# Notes on the GITT formula, ending at a 500 nm film

**The line annotated.** A constant current pulse of length $\tau$ is followed by rest, and

$$D=\frac{4}{\pi\tau}\left(\frac{nV_M}{S}\right)^2\left(\frac{\Delta E_s}{\Delta E_t}\right)^2,\qquad \tau\ll \frac{L^2}{D},\quad E\ \text{linear in}\ \sqrt t .$$

**Conventions.** The host has $n$ moles, molar volume $V_M$ and area $S$ open to the electrolyte. Lithium enters with one electron each, so a current of magnitude $I$ gives the inward flux $J=I/(FS)$. The concentration $c$ starts uniform at $c_0$. $D$, the volume and all overpotentials other than that of diffusion in the host are constant during the pulse. The potential $E$ follows the surface concentration $c_s$, with constant slope $dE/dc$ over the pulse. $\Delta E_s$ is the change between the rest potentials before and after the pulse. $\Delta E_t$ is the change during the pulse without the initial jump.

## Note 1, beside "linear in $\sqrt t$"

**Problem.** Find $c_s(t)$ while the host acts as a half-space $x>0$.

**Solution.** Differentiating Fick's second law shows that the flux $j=-D\,\partial c/\partial x$ obeys the same diffusion equation as $c$. It is zero at the start and held at $J$ at $x=0$, so

$$j=J\,\mathrm{erfc}\frac{x}{2\sqrt{Dt}} .$$

Integrating $\partial c/\partial x=-j/D$ inward from infinity, where $c=c_0$, gives

$$c-c_0=2J\sqrt{\frac tD}\;\mathrm{ierfc}\frac{x}{2\sqrt{Dt}},\qquad \mathrm{ierfc}\,u=\int_u^\infty\!\mathrm{erfc}\,v\,dv=\frac{e^{-u^2}}{\sqrt\pi}-u\,\mathrm{erfc}\,u .$$

Since $\mathrm{ierfc}\,0=1/\sqrt\pi$,

$$c_s-c_0=2J\sqrt{\frac{t}{\pi D}} .$$

The constant overpotentials add a jump at $t=0$. The jump is therefore the intercept of $E$ plotted against $\sqrt t$, and $\Delta E_t$ is the slope times $\sqrt\tau$.

## Note 2, beside "$nV_M/S$"

**Problem.** Eliminate $J$ and $dE/dc$, and evaluate the length for a film and for a sphere.

**Solution.** After rest, the inserted amount $JS\tau$ is spread evenly over the volume $nV_M$. Hence

$$\Delta E_s=\frac{dE}{dc}\,\frac{JS\tau}{nV_M},\qquad \Delta E_t=\frac{dE}{dc}\,2J\sqrt{\frac{\tau}{\pi D}},\qquad \frac{\Delta E_s}{\Delta E_t}=\frac{S}{nV_M}\,\frac{\sqrt{\pi D\tau}}{2} .$$

Solving for $D$ gives the annotated formula. Current and slope $dE/dc$ have cancelled; the length has not.

- A film of thickness $L$ with one open face has $nV_M/S=L$.
- A sphere of radius $R$ has $nV_M/S=\tfrac43\pi R^3/(4\pi R^2)=R/3$.

## Note 3, beside "$\tau\ll L^2/D$"

**Problem.** The film ends at a blocked face $x=L$. By what factor $1+\delta$ does this raise $c_s-c_0$ above the half-space value?

**Solution.** Replace the film by unbounded material with planes at $x=2kL$, for every integer $k$, each releasing $J$ to both sides. This arrangement is mirror-symmetric about $x=0$ and about $x=L$. So no flux crosses $x=L$, and the flux $J$ enters at $x=0$, as required. Adding the Note 1 profiles of all planes at $x=0$ gives, with $\theta=Dt/L^2$,

$$c_s-c_0=2J\sqrt{\frac{t}{\pi D}}\,(1+\delta),\qquad \delta(\theta)=2\sqrt\pi\sum_{k=1}^\infty \mathrm{ierfc}\frac{k}{\sqrt\theta} .$$

For $u>0$, $\mathrm{erfc}\,u<e^{-u^2}/(\sqrt\pi\,u)$. Integrating this bound gives $\mathrm{ierfc}\,u<e^{-u^2}/(2\sqrt\pi\,u^2)$, and therefore

$$\delta<\theta\sum_{k=1}^\infty\frac{e^{-k^2/\theta}}{k^2}<\frac{\pi^2}{6}\,\theta\,e^{-1/\theta} .$$

The correction vanishes faster than any power of $\theta$ as $\theta\to0$. Because $\Delta E_t$ grows by $1+\delta$, the formula returns $D_{\rm app}=D/(1+\delta)^2$, with $\theta$ taken at $t=\tau$:

| $D\tau/L^2$ | $\delta$ in % | $D_{\rm app}/D$ |
|---|---|---|
| 1/4 | 0.35 | 0.993 |
| 1/2 | 4.3 | 0.920 |
| 1 | 18 | 0.716 |

## Note 4, beside the same condition: is the check circular?

**Problem.** The condition contains the unknown $D$. Show that the ratio $r=\Delta E_s/\Delta E_t$ of a film decides by itself whether the pulse was short.

**Solution.** A second form of the film profile, with $\xi=x/L$, is

$$c-c_0=\frac{JL}{D}\left[\theta+\frac{(1-\xi)^2}{2}-\frac16-\frac{2}{\pi^2}\sum_{k=1}^\infty\frac{e^{-k^2\pi^2\theta}}{k^2}\cos k\pi\xi\right].$$

It satisfies the diffusion equation and has flux $J$ at $\xi=0$ and zero at $\xi=1$. At $\theta=0$ it vanishes, because the sum is then the cosine series of the polynomial before it. At the surface the bracket is $\theta+h(\theta)$, where

$$h(\theta)=\frac13-\frac{2}{\pi^2}\sum_{k=1}^\infty\frac{e^{-k^2\pi^2\theta}}{k^2} .$$

The average rise is $(JL/D)\,\theta$, so at the end of the pulse

$$r=\frac{\theta}{\theta+h(\theta)}=\frac{1}{1+h/\theta} .$$

The function $h$ starts at zero, is positive afterwards and is concave, so $h/\theta$ falls steadily. Thus $r$ rises steadily with $\theta$, from 0 towards 1, and each $r$ belongs to one $\theta$. A small $r$ proves a short pulse, and then $\theta\approx4r^2/\pi$.

Since $r<1$, the formula also has a ceiling:

$$D_{\rm app}<\frac{4L^2}{\pi\tau} .$$

For a pulse with $\tau\gg L^2/D$ the output approaches this ceiling, which contains the thickness and the pulse length but not $D$.

The step from $r<1$ to the ceiling is illustrated by plotting $D_{\rm app}\tau/L^2$ against $D\tau/L^2$ for the film with a blocked back, with $L$ and $\tau$ held fixed. On the left the formula returns the true $D$. On the right its output flattens towards $4/\pi$, so that widely different values of $D$ give nearly the same result.

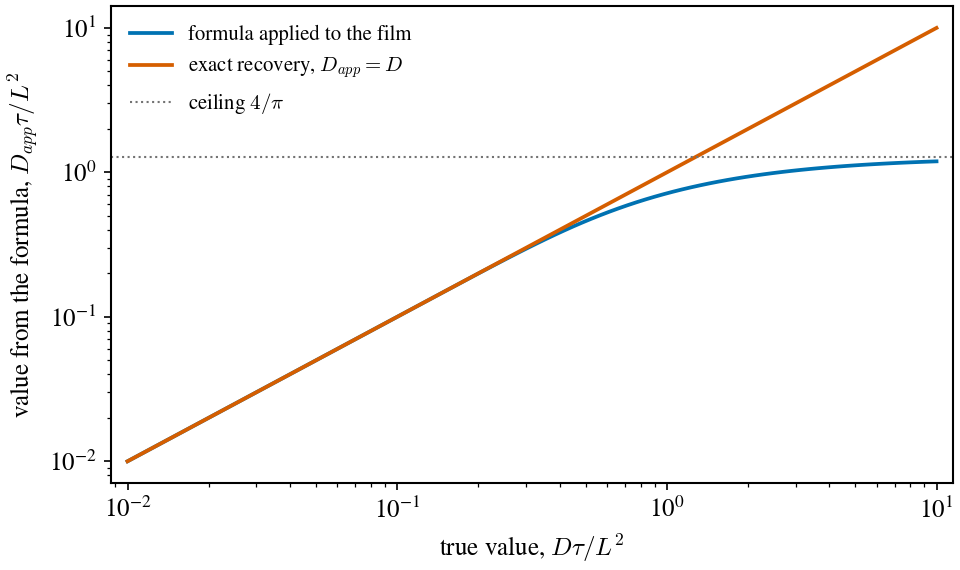

## Note 5, beside "$R/3$ for spheres"

**Problem.** Find the first correction to $c_s-c_0$ for a sphere at short times.

**Solution.** Take the Laplace transform in time, with variable $s$ and $q=\sqrt{s/D}$. The transformed rise that is finite at the centre is proportional to $\sinh(qr')/r'$, where $r'$ is the distance from the centre. Setting the inward flux at $r'=R$ to $J/s$ gives the surface value

$$\frac{JR}{Ds}\,\frac{1}{qR\coth qR-1} .$$

Replacing $\coth qR$ by 1 drops terms with factors $e^{-2qR}$ and smaller, which in time carry $e^{-R^2/(Dt)}$ or smaller. Expanding the rest in $1/(qR)$,

$$\frac{JR}{Ds}\left[\frac1{qR}+\frac1{(qR)^2}+\dots\right]\;\longrightarrow\; c_s-c_0=2J\sqrt{\frac{t}{\pi D}}+\frac{Jt}{R}+\dots$$

The relative correction at the end of the pulse is therefore

$$\varepsilon=+\frac{\sqrt\pi}{2}\,\frac{\sqrt{D\tau}}{R},\qquad \frac{D_{\rm app}}{D}\approx1-2\varepsilon=1-\sqrt\pi\,\frac{\sqrt{D\tau}}{R} .$$

It comes from curvature, not from the far side, and it falls only as $\sqrt\tau$. At $D\tau/R^2=1/100$ it is already 8.9 %. The film at $D\tau/L^2=1/4$ has the smaller correction listed in Note 3. "Much shorter than" is thus a stricter demand for spheres.

## Note 6, at the film itself

**Problem.** A sputtered LiCoO₂ film is 500 nm thick, with one open face and a blocked back. A pulse inserts lithium for 20 s. The readings, invented for this exercise, are magnitudes of potential drops: 17.0 mV in total during the pulse, of which 5.0 mV is the intercept jump, and 3.0 mV between the rest potentials. $E$ is linear in $\sqrt t$ after the jump. Find $D$, check the pulse length, and find the longest pulse that keeps $\delta$ within 1 %.

**Solution.** Removing the jump leaves $\Delta E_t=$ 12.0 mV, so $r=$ 0.250. With $nV_M/S=L$,

$D=\dfrac{4L^2}{\pi\tau}\,r^2=$ 9.95 × 10⁻¹² cm²/s.

This value belongs to the invented readings and is not a property of LiCoO₂.

*Pulse length.* The diffusion time is $L^2/D=$ 251 s, and $D\tau/L^2=4r^2/\pi=$ 0.0796. Note 3 then gives $\delta=$ 2.5 × 10⁻⁷, less than one part in a million. By Note 4 this check is not circular: solving $r=\theta/(\theta+h)$ for $\theta$ gives 0.0796, the same value to the figures shown.

*Longest pulse.* The condition $\delta=1/100$ is met at $D\tau/L^2=$ 0.320. Since $\delta$ increases with $\theta$, the pulse may last up to 80 s.

*Rest.* With the current off, the slowest concentration mode, $\cos(\pi x/L)$, decays with time constant $L^2/(\pi^2D)=$ 25.5 s. The rest must last several of these before $\Delta E_s$ is read.

*The jump.* Had it been left in $\Delta E_t$, the formula would have returned 4.96 × 10⁻¹² cm²/s, which is 0.498 of the value found. The pulse would still have passed the test on $r$, because a larger $\Delta E_t$ makes $r$ smaller. The test on $r$ therefore requires that the intercept be removed first.